All-pass ring resonator: transmission and critical coupling

1. Premises

I consider a closed waveguide loop of length L, circular or racetrack-shaped, coupled at one place to a straight bus waveguide. I want the fraction T of the incident power that continues along the bus, and the coupling that makes this fraction zero. I work from four premises.

(P1) The structure is linear and time-independent, and the light is monochromatic and in a steady state. A guided wave varies with distance z and time τ as exp[i(βz − ωτ)], with real propagation constant β.

(P2) The bus and the ring each carry one mode of one polarisation, travelling in one direction, with no reflection. I normalise each complex amplitude so that its squared modulus is the power.

(P3) The coupler is a lossless point junction, so a unitary 2 × 2 matrix connects its two incoming amplitudes to its two outgoing ones. The self-coupling t is the modulus of the bus-to-bus element, and I take 0 < t < 1.

(P4) Power in the ring decays as exp(−αz), with α ≥ 0. One round trip therefore multiplies the modulus of the amplitude by a = exp(−αL/2), with 0 < a ≤ 1.

Together, (P3) and (P4) give 0 < at < 1, which keeps the denominators below away from zero.

2. The coupler and the round-trip phase

I call the incoming amplitudes u₁ (bus) and u₂ (ring), and the outgoing ones v₁ and v₂. Each row and column of a unitary matrix has unit norm. Both diagonal elements thus have modulus t, and both off-diagonal elements have modulus κ, where

κ² = 1 − t².  (1)

The quantity κ² is the fraction of power that crosses over in one pass. With four phases still open, I write

v₁ = t exp(iφ₁) u₁ + iκ exp(iφ₂) u₂,
v₂ = iκ exp(iφ₃) u₁ + t exp(iφ₄) u₂.

Orthogonality of the columns requires exp[i(φ₂ − φ₁)] = exp[i(φ₄ − φ₃)]. I use this to absorb the phases into new amplitudes that carry the same powers:

A₁ = u₁,  A₂ = u₂ exp[i(φ₂ − φ₁)],  B₁ = v₁ exp(−iφ₁),  B₂ = v₂ exp(−iφ₃).

The coupler equations become

B₁ = tA₁ + iκA₂,  (2)
B₂ = iκA₁ + tA₂.  (3)

The wave that leaves the coupler in the ring returns as u₂ = a exp(iβL) v₂. In the new amplitudes this relation acquires the extra phase φ₂ − φ₁ + φ₃, which equals φ₄ modulo 2π. Hence

A₂ = a exp(ip) B₂,  with p = βL + φ₄.  (4)

The round-trip phase p thus includes the phase of passing the coupler on the ring side. I define resonance by p = 2πm, with m an integer.

3. Solving for the fields

Inserting (4) into (3) gives B₂ = iκA₁ + at exp(ip) B₂, so

B₂ = iκA₁/[1 − at exp(ip)].  (5)

I put (4) and (5) into (2) and obtain the amplitude transmission s = B₁/A₁:

s = t − κ²a exp(ip)/[1 − at exp(ip)].  (6)

Because at < 1, I can expand the second term as a convergent geometric series. Its nth term, −κ² aⁿ tⁿ⁻¹ exp(inp), is the wave that crosses into the ring, makes n round trips, stays in the ring at n − 1 passages of the coupler, and crosses out. The minus sign comes from the two crossings, each contributing iκ.

Over a common denominator, the numerator of (6) is t − a(t² + κ²) exp(ip). With (1) this gives

s = [t − a exp(ip)]/[1 − at exp(ip)].  (7)

4. Power transmission

For real x and y, |x − y exp(ip)|² = x² − 2xy cos p + y². Applying this to the numerator and denominator of (7), I find T = |s|² to be

T = (a² − 2at cos p + t²)/(1 − 2at cos p + a²t²).  (8)

I call the denominator D. Substituting cos p = 1 − 2 sin²(p/2) turns both parts of the fraction into sums of non-negative terms:

T = [(t − a)² + 4at sin²(p/2)]/D,
D = (1 − at)² + 4at sin²(p/2).  (9)

The denominator exceeds the numerator by (1 − at)² − (t − a)² = (1 − a²)(1 − t²). Therefore

1 − T = (1 − a²)(1 − t²)/D.  (10)

It follows that 0 ≤ T ≤ 1. For a lossless ring, a = 1, I get T = 1 at every phase, which is the all-pass property. From here on I take a < 1.

From (5), the power just after the coupler in the ring, divided by the incident power, is

G = |B₂/A₁|² = (1 − t²)/D.  (11)

Equation (10) then reads 1 − T = (1 − a²)G. The power missing from the bus equals the circulating power times the fraction lost in one round trip, so the solution conserves energy.

5. Critical coupling

In (10) the phase enters through D, which is smallest on resonance and largest halfway between resonances. The extremes of the transmission are consequently

T_min = (t − a)²/(1 − at)²  at p = 2πm,
T_max = (t + a)²/(1 + at)²  at p = (2m + 1)π.  (12)

Since D > 0, the transmission vanishes if and only if both terms in the numerator of (9) vanish. Since at > 0, the second term vanishes on resonance and nowhere else, and the first requires t = a. Under (P1) to (P4), then, T = 0 if and only if the ring is on resonance and

t = a,  equivalently  κ² = 1 − a² = 1 − exp(−αL).  (13)

This is critical coupling: the power fraction coupled per pass equals the power fraction lost per round trip. Equation (6) shows the cancellation. On resonance with t = a, its second term is −(1 − a²)a/(1 − a²) = −t, so the wave returning from the ring has the same modulus as the directly transmitted wave and the opposite sign.

The same condition maximises the circulating power at fixed loss. On resonance (11) gives G₀ = (1 − t²)/(1 − at)², and

dG₀/dt = [−2t(1 − at) + 2a(1 − t²)]/(1 − at)³ = 2(a − t)/(1 − at)³.

The derivative is positive for t < a and negative for t > a. The maximum therefore lies at t = a, where G₀ = 1/(1 − a²).

6. Either side of critical coupling

I call the ring undercoupled for t > a and overcoupled for t < a. Equation (8) is unchanged when a and t are exchanged, so T(p) does not tell me which case I have. The amplitude does: on resonance (7) gives

s₀ = (t − a)/(1 − at),

which is positive for an undercoupled ring and negative for an overcoupled one.

Next I ask how far the coupling may stray if T_min is to stay at or below r², for a chosen r with 0 < r < a. The amplitude s₀ rises monotonically with t, since ds₀/dt = (1 − a²)/(1 − at)² > 0. The allowed interval therefore ends where s₀ = ±r, that is, at t = (a ± r)/(1 ± ar). Using (1) and the identity (1 ± ar)² − (a ± r)² = (1 − a²)(1 − r²), I obtain

(1 − a²)(1 − r²)/(1 + ar)² ≤ κ² ≤ (1 − a²)(1 − r²)/(1 − ar)².  (14)

7. Width of the resonance

I define the full width Δp between the two phases at which 1 − T has half its peak value. By (10), D has doubled there, so (9) gives 4at sin²(Δp/4) = (1 − at)². Provided 1 − at ≤ 2√(at), so that such phases exist,

Δp = 4 arcsin[(1 − at)/(2√(at))].  (15)

To convert to the frequency ν = ω/2π, I add one premise.

(P5) Over the band considered, a, t and φ₄ are constant, and β is linear in ω with slope n_g/c, where n_g is the group index and c the speed of light in vacuum.

Around a resonance at ν₀ = c/λ₀, with vacuum wavelength λ₀, the phase is then p = 2πm + 2π(ν − ν₀)n_gL/c. The free spectral range FSR is the frequency step that advances p by 2π. With the linewidth Δν and the loaded quality factor Q, defined as ν₀/Δν, I have

FSR = c/(n_gL),  Δν = FSR · Δp/(2π),  Q = 2πn_gL/(λ₀Δp).  (16)

At critical coupling the argument of the arcsine in (15) is (1 − a²)/(2a) = sinh(αL/2). Expanding in αL gives Δp = 2αL + (αL)³/6 + …, so to leading order in αL the critically coupled ring has

Q ≈ πn_g/(αλ₀).  (17)

8. Numerical illustration

I model a thin-film lithium niobate racetrack of length L = 1 mm at λ₀ = 1550 nm. I assume a group index n_g = 2.3, a propagation loss ℓ = 0.5 dB/cm, and a resonance located at λ₀. The results below belong to this model.

A power ratio exp(−αz) is a loss of 10αz/ln 10 decibels, so α = ℓ ln 10/10 = 0.115 cm⁻¹ and a = 0.99426. By (13), critical coupling needs t = 0.99426, or a power cross-coupling κ² = 1.14 %.

The transmission is then zero on resonance and reaches T_max = 0.999967 between resonances, which are spaced by 130 GHz. On resonance the circulating power is 87.4 times the incident power. Equations (15) and (16) give a linewidth of 478 MHz and Q = 4.05 × 10⁵; the leading-order form (17) gives 4.05 × 10⁵.

With half the critical κ², the ring is undercoupled: T_min = 0.112, G₀ = 77.6 and Δν = 358 MHz. With twice the critical κ², it is overcoupled: T_min = 0.113, G₀ = 77.5 and Δν = 719 MHz.

The transmission T from (10) is plotted against the detuning ν − ν₀ for these three couplings, with a = 0.99426 and FSR = 130 GHz held fixed. Only the critically coupled ring reaches zero on resonance. The undercoupled and overcoupled dips have almost the same depth, but the linewidth grows with κ², and the overcoupled dip is about twice as wide as the undercoupled one.

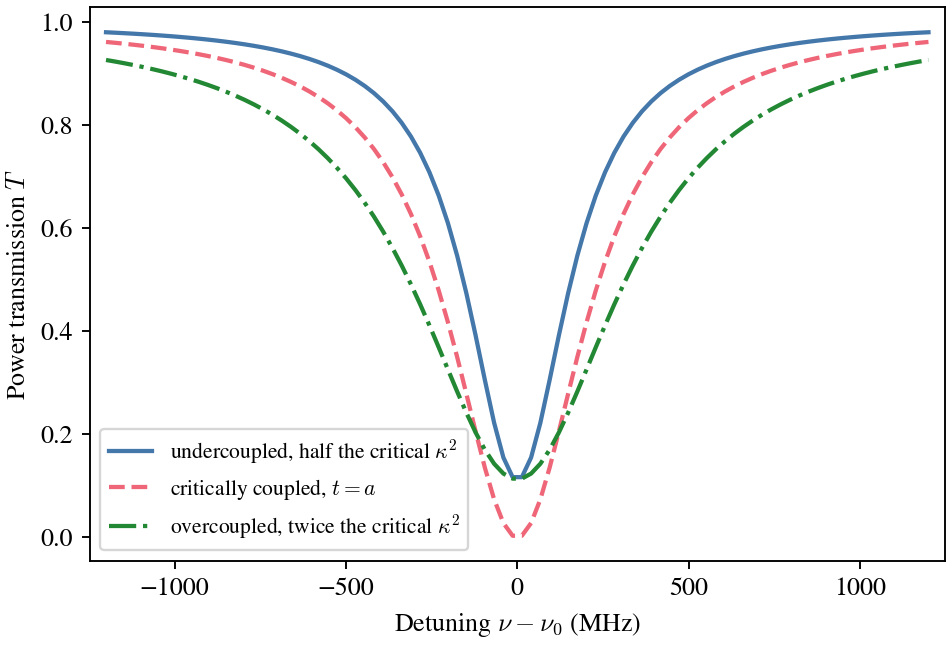

Finally, I require the resonant transmission to lie at least 20 dB below the incident power, which sets r = 0.10. By (14), the coupler of this racetrack must then transfer between 0.938 % and 1.40 % of the power per pass.